# Source term in the normalised moisture equation

**To be shown.** In a body of several materials at a uniform temperature $T(t)$, the normalised moisture variable $p=C/S_i(T)$ obeys

$$\frac{\partial p}{\partial t}=D_i\nabla^2p-p\,\frac{d\ln S_i}{dt}$$

in each material $i$. In a material that holds water, the last term can be dropped if and only if the solubility $S_i$ is constant in time.

## Premises and conventions

1. The body has a fixed shape and consists of homogeneous, isotropic materials. $C$ is the mass of dissolved water per unit volume and $\mathbf J$ is its mass flux. Water is neither produced nor consumed.
2. The temperature is the same at all points and is a continuously differentiable function of time. A dot denotes $d/dt$.
3. Fick's law holds in each material: $\mathbf J=-D_i(T)\nabla C$, with $D_i>0$ independent of $C$.
4. Henry's law holds at each point and instant: $C=S_i(T)\,p$, with $S_i>0$ independent of $C$. Here $p$ is the partial pressure of an ideal water vapour that would be in equilibrium with the dissolved water at that point. There is no liquid phase and there are no voids that store water.
5. An interface stores no water, and its two sides are in local equilibrium.
6. Each part of the outer surface is either sealed, $\mathbf J\cdot\mathbf n=0$, or in equilibrium with an ambient of water partial pressure $p_a(t)$, so that $p=p_a$. The unit normal $\mathbf n$ points outward there.
7. Where an explicit temperature law is needed, the solubility has the van 't Hoff form

$$S_i(T)=S_i(T_0)\exp\left[\frac{Q_i}{R}\left(\frac1T-\frac1{T_0}\right)\right].$$

$T_0$ is the initial temperature, $R$ is the gas constant, and the constant $Q_i$ is the heat released per mole of vapour dissolved. For $Q_i>0$ the solubility falls on heating.

These premises are the range of validity of the results. Steps 1 to 3 do not use premise 7.

## Step 1. Conservation of water

By premise 1, the water in any fixed volume inside one material changes by what crosses its surface:

$$\frac{d}{dt}\int C\,dV=-\oint\mathbf J\cdot\mathbf n\,dA .$$

The divergence theorem turns the right side into a volume integral. The volume is arbitrary, so $\partial C/\partial t=-\nabla\cdot\mathbf J$. By premises 1 to 3, $D_i$ does not depend on position within a material and can be taken outside the divergence:

$$\frac{\partial C}{\partial t}=D_i\nabla^2C. \tag{1}$$

Equation (1) holds for any temperature history, because no time derivative of $D_i$ has been taken.

## Step 2. Interface conditions

The chemical potential of the dissolved water equals that of the vapour in equilibrium with it,

$$\mu=\mu^\circ(T)+RT\ln(p/p^\circ),$$

where $p^\circ$ is a standard pressure. Local equilibrium at an interface between materials $i$ and $j$ means equal $\mu$ on both sides. The temperatures are equal too, so

$$p\big|_i=p\big|_j. \tag{2}$$

The concentration therefore jumps in the ratio $C_i/C_j=S_i/S_j$, while $p$ is continuous through the whole body.

Since $T$ is uniform, $S_i$ is uniform within a material. Hence $\nabla C=S_i\nabla p$ and $\mathbf J=-D_iS_i\nabla p$. An interface stores no water, so the normal flux is the same on both sides:

$$D_iS_i\,\frac{\partial p}{\partial n}\bigg|_i=D_jS_j\,\frac{\partial p}{\partial n}\bigg|_j. \tag{3}$$

Both derivatives are taken along the same normal.

## Step 3. The equation for $p$

Insert $C=S_ip$ into (1). The solubility depends on time but not on position, so it passes through the Laplacian and needs the product rule in the time derivative:

$$S_i\frac{\partial p}{\partial t}+\dot S_i\,p=D_iS_i\nabla^2p. \tag{4}$$

Divide by $S_i>0$ and use $\dot S_i/S_i=d\ln S_i/dt$:

$$\boxed{\frac{\partial p}{\partial t}=D_i\nabla^2p-p\,\frac{d\ln S_i}{dt}} \tag{5}$$

Equation (5), the interface conditions (2) and (3), the surface conditions of premise 6 and an initial field make up the complete problem.

## Step 4. Sign of the source

Premise 7 and the chain rule give $d\ln S_i/dt=-Q_i\dot T/(RT^2)$. Equation (5) becomes

$$\frac{\partial p}{\partial t}=D_i\nabla^2p+\frac{Q_i\dot T}{RT^2}\,p. \tag{6}$$

For $Q_i>0$ and $p>0$ the added term is positive on heating and negative on cooling. It creates no water, since (5) is the conservation law (1) in another variable. It expresses that a given concentration corresponds to a higher pressure when the solubility is lower.

## Step 5. When $C/S$ is a plain diffusing variable

Let $\tilde p$ solve the *plain equation*

$$\frac{\partial\tilde p}{\partial t}=D_i\nabla^2\tilde p \tag{7}$$

with the same initial, interface and surface conditions as $p$.

**Sufficiency.** If every $S_i$ is constant during a time interval, (5) and (7) are the same equation in that interval. This is so at constant temperature, and also at varying temperature if every $Q_i$ is zero.

**Necessity.** Suppose one function satisfies both (5) and (7) in material $i$. Subtraction gives $p\,\dot S_i=0$ at every point of that material. If the material holds water, $p$ is nonzero somewhere in it, and so $\dot S_i=0$. This proves the second part of the claim.

**Water balance.** The total water is $M=\sum_i\int_{V_i}S_ip\,dV$. Integrate (4) over each material and add. The interface fluxes cancel in pairs by (3), which leaves

$$\frac{dM}{dt}=-\oint_{\rm outer}\mathbf J\cdot\mathbf n\,dA. \tag{8}$$

For the plain solution put $\tilde M=\sum_i\int_{V_i}S_i\tilde p\,dV$ and $\tilde{\mathbf J}=-D_iS_i\nabla\tilde p$. By (7),

$$\frac{\partial(S_i\tilde p)}{\partial t}=-\nabla\cdot\tilde{\mathbf J}+\dot S_i\,\tilde p,$$

and the same integration gives

$$\frac{d\tilde M}{dt}=-\oint_{\rm outer}\tilde{\mathbf J}\cdot\mathbf n\,dA+\sum_i\dot S_i\int_{V_i}\tilde p\,dV. \tag{9}$$

The last term has no counterpart in (8). When the solubilities fall, the plain equation removes water that has crossed no surface. In a sealed body that starts at a uniform pressure $p_0$, for example, $\tilde p=p_0$ solves (7) at all times, and $\tilde M=p_0\sum_iS_iV_i$ falls with the solubilities although (8) requires constant $M$.

## Step 6. Rescaling the source

Write $p=g(t)\,w$ with $g>0$ and $g(0)=1$. The factor must be the same in adjoining materials if $w$ is to be continuous like $p$. It then cancels from (2) and (3), and (5) becomes

$$\frac{\partial w}{\partial t}=D_i\nabla^2w-w\,\frac{d\ln(gS_i)}{dt}, \tag{10}$$

with $w=p_a/g$ on exposed surfaces. The source vanishes in all materials if and only if every product $gS_i$ is constant. Such a $g$ exists if and only if all ratios $S_i/S_j$ are constant in time. Under premise 7 and a changing temperature, this means that all $Q_i$ are equal.

Define the solubility ratio

$$r_i(t)=\frac{S_i(T_0)}{S_i(T)}=\exp\left[\frac{Q_i}{R}\left(\frac1{T_0}-\frac1T\right)\right]. \tag{11}$$

Let every outer surface be sealed or dry ($p_a=0$). If all $Q_i$ are equal, the $r_i$ have a common value $r$. With $g=r$, the function $w$ solves the same problem as $\tilde p$, so $p=r\tilde p$.

Now take two materials with $Q_1>Q_2$, the same surface conditions, a non-negative initial field and $\dot T\ge0$. The choice $g=r_k$, with $k=1$ or $2$, turns the source in (10) into

$$\frac{(Q_i-Q_k)\,\dot T}{RT^2}\,w .$$

The maximum principle for parabolic equations applies, because $D_i$ and $S_i$ are positive and (2) and (3) hold, and it gives $w\ge0$. The source is therefore non-negative in both materials for $k=2$ and non-positive for $k=1$. The difference $w-\tilde p$ starts from zero, obeys homogeneous surface conditions and is driven by this source. By the same principle it has the sign of the source, so

$$r_2(t)\,\tilde p\le p\le r_1(t)\,\tilde p. \tag{12}$$

For any heating rate, the plain equation thus gives a pressure that is too low by a factor between $r_2$ and $r_1$ when $Q_2>0$.

## Step 7. A sudden temperature change

Let the temperature go from $T_0$ to $T_b$ in a time $t_r$, and put $\sigma=t/t_r$. Equation (5) reads

$$\frac{\partial p}{\partial\sigma}=t_rD_i\nabla^2p-p\,\frac{d\ln S_i}{d\sigma}.$$

In the limit $t_r\to0$ the diffusion term drops out at each interior point, while the source term does not contain $t_r$. What remains is $\partial(S_ip)/\partial\sigma=0$, so the concentration is unchanged. An initially uniform pressure $p_0$ becomes

$$p(0^+)=r_ip_0\quad\text{inside material } i, \tag{13}$$

with $r_i$ evaluated at $T_b$. The same limit of (7) gives $\tilde p(0^+)=p_0$.

Condition (2) is maintained across a zone with a width of order $\sqrt{D_it_r}$, which shrinks to zero in the limit. During the subsequent hold at $T_b$, equations (5) and (7) coincide, but they start from different fields.

## Step 8. Illustration: underfill against polyimide in a bake

### Model

A polyimide layer (material 1) occupies $0<x<a$ on a die that seals the plane $x=0$. Underfill (material 2) occupies $a<x<L$, with $L=a+b$. Both layers are laterally unbounded, and $M$ now denotes water per unit area.

The stack is first in equilibrium with $p_0=$ 2.5 kPa at $T_0=$ 303.15 K (30 °C). At $t=0$ it is brought to $T_b=$ 398.15 K (125 °C) in the sudden limit of Step 7. From then on the face $x=L$ is dry.

All entries in the following table are assumed parameters, and the results belong to this model.

| Assumed parameter | Polyimide | Underfill |
|---|---|---|
| Thickness (µm) | 50 | 100 |
| $S_i(T_0)$ (kg m⁻³ Pa⁻¹) | 0.01 | 0.004 |
| $Q_i$ (kJ/mol) | 40 | 35 |
| $D_i(T_b)$ (µm²/s) | 2 | 8 |

The parameters are chosen so that both layers have the same diffusion time, $\tau=a^2/D_1=b^2/D_2=$ 1250 s.

### State after heating

The initial water content is $M_0=p_0[aS_1(T_0)+bS_2(T_0)]=$ 2.25 g/m². Equation (11) gives $r_1=$ 44.1 and $r_2=$ 27.5. By (13) the pressure rises to 110 kPa in the polyimide and to 68.7 kPa in the underfill. The plain equation leaves it at 2.5 kPa in both.

### Modes during the hold

Define the capacities $K_1=aS_1(T_b)$, $K_2=bS_2(T_b)$ and $K=K_1+K_2$, and the coordinates $\xi=x/a$ and $\eta=(L-x)/b$. Seek solutions $X(x)\,e^{-\theta^2t/\tau}$. The sealed and dry faces require $X=\alpha\cos\theta\xi$ in the polyimide and $X=\beta\sin\theta\eta$ in the underfill.

Since $D_1S_1/a=K_1/\tau$ and $D_2S_2/b=K_2/\tau$, conditions (2) and (3) become

$$\alpha\cos\theta=\beta\sin\theta,\qquad K_1\alpha\sin\theta=K_2\beta\cos\theta .$$

A nonzero solution exists when $\tan^2\theta=K_2/K_1$. The roots $\theta$ and $-\theta$ give the same mode, so each mode is counted once by

$$\theta_n=\theta_0+n\pi,\qquad\theta_0=\arctan\sqrt{K_2/K_1},$$

with $n$ running over all integers. Write $s=\sin\theta_0$ and $c=\cos\theta_0$, so that $K_1=Kc^2$ and $K_2=Ks^2$. Normalised to 1 at the interface, the modes are

$$X_n=\frac{\cos\theta_n\xi}{\cos\theta_n}\quad(x<a),\qquad X_n=\frac{\sin\theta_n\eta}{\sin\theta_n}\quad(x>a).$$

By the Sturm–Liouville theorem they are complete and orthogonal with the weight $S$, taken at $T_b$. Their norm is

$$\int_0^LSX_n^2\,dx=\frac{K_1}{2c^2}+\frac{K_2}{2s^2}+\frac{K_1\tan\theta_n-K_2\cot\theta_n}{2\theta_n}=K,$$

because the last numerator vanishes at a root. With $\sin\theta_n=(-1)^ns$ and $\cos\theta_n=(-1)^nc$, the integrals over the separate layers are

$$\int_0^aS_1X_n\,dx=\frac{Ksc}{\theta_n},\qquad\int_a^LS_2X_n\,dx=\frac{Ks\,[(-1)^n-c]}{\theta_n}. \tag{14}$$

### Solution

Multiply the two integrals (14) by the starting pressures $r_1p_0$ and $r_2p_0$, add, and divide by the norm. The coefficient of $X_n$ is then $(-1)^np_0sB_n/\theta_n$, where

$$B_n=r_2+(-1)^nc\,(r_1-r_2).$$

At the interface $X_n=1$, and by (14) a mode of unit amplitude holds the water $(-1)^nKs/\theta_n$. Therefore

$$p(a,t)=p_0s\sum_n\frac{(-1)^nB_n}{\theta_n}\,e^{-\theta_n^2t/\tau},\qquad M(t)=p_0K_2\sum_n\frac{B_n}{\theta_n^2}\,e^{-\theta_n^2t/\tau}. \tag{15}$$

The plain solution follows on setting $r_1=r_2=1$, that is, $B_n=1$.

The partial-fraction sums $\sum\theta_n^{-2}=1/s^2$ and $\sum(-1)^n\theta_n^{-2}=c/s^2$ give

$$M(0^+)=p_0(K_1r_1+K_2r_2)=M_0,\qquad\tilde M(0^+)=p_0K .$$

The solution with the source thus keeps its water through the heating. Likewise $\sum\theta_n^{-1}=c/s$ and $\sum(-1)^n\theta_n^{-1}=1/s$, summed in order of increasing $|\theta_n|$, give

$$p(a,0^+)=p_0(c^2r_1+s^2r_2)=M_0/K .$$

### Numbers

The capacities are $K_1=$ 1.13 × 10⁻⁸ and $K_2=$ 1.46 × 10⁻⁸ kg m⁻² Pa⁻¹, so $\theta_0=$ 0.848. The interface pressure starts at 86.9 kPa. This lies below the pressure in the polyimide and above that in the underfill, so water first passes from the polyimide into the underfill.

For $t>0$ the table uses (15) with $|n|\le20$.

| Time (min) | $p(a,t)$ (kPa) | $\tilde p(a,t)$ (kPa) | $M/M_0$ (%) | $\tilde M/M_0$ (%) |
|---|---|---|---|---|
| $0^+$ | 86.9 | 2.50 | 100 | 2.88 |
| 5 | 75.2 | 2.08 | 74.4 | 1.98 |
| 20 | 42.8 | 1.11 | 43.5 | 1.13 |
| 60 | 10.7 | 0.279 | 10.9 | 0.284 |
| 120 | 1.35 | 0.0352 | 1.38 | 0.0358 |

In every row $p/\tilde p$ lies between $r_2$ and $r_1$, as (12) requires. The plain equation loses 97.1 % of the water during the heating itself, through the last term of (9).

Since $0<\theta_0<\pi/2$, the mode $n=0$ decays most slowly. At long times $M/\tilde M$ tends to $B_0=$ 38.5, and the plain drying curve runs ahead of the true one by

$$\Delta t=\frac{\tau}{\theta_0^2}\ln B_0 ,$$

which is 106 min.

Solving (15) for a residual content of 1 % of $M_0$ gives a bake time of **129 min** with the source term and **23.5 min** without it. In this model, omitting the source also understates the interface pressure at the start of the bake by a factor of **34.8**.

Why does the plain equation predict so short a bake? The figure shows the water content from (15) with and without the source term on a logarithmic scale, for the assumed parameters and a hold at $T_b=$ 398.15 K. At long times both curves fall at the same rate, but the plain one starts from only 2.88 % of $M_0$ and reaches the horizontal line at 1 % about 106 min too early.

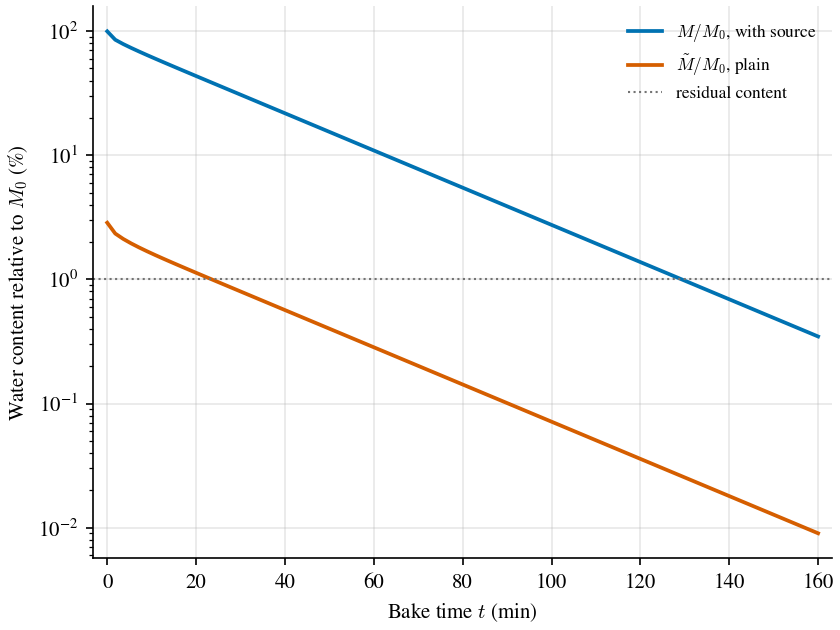

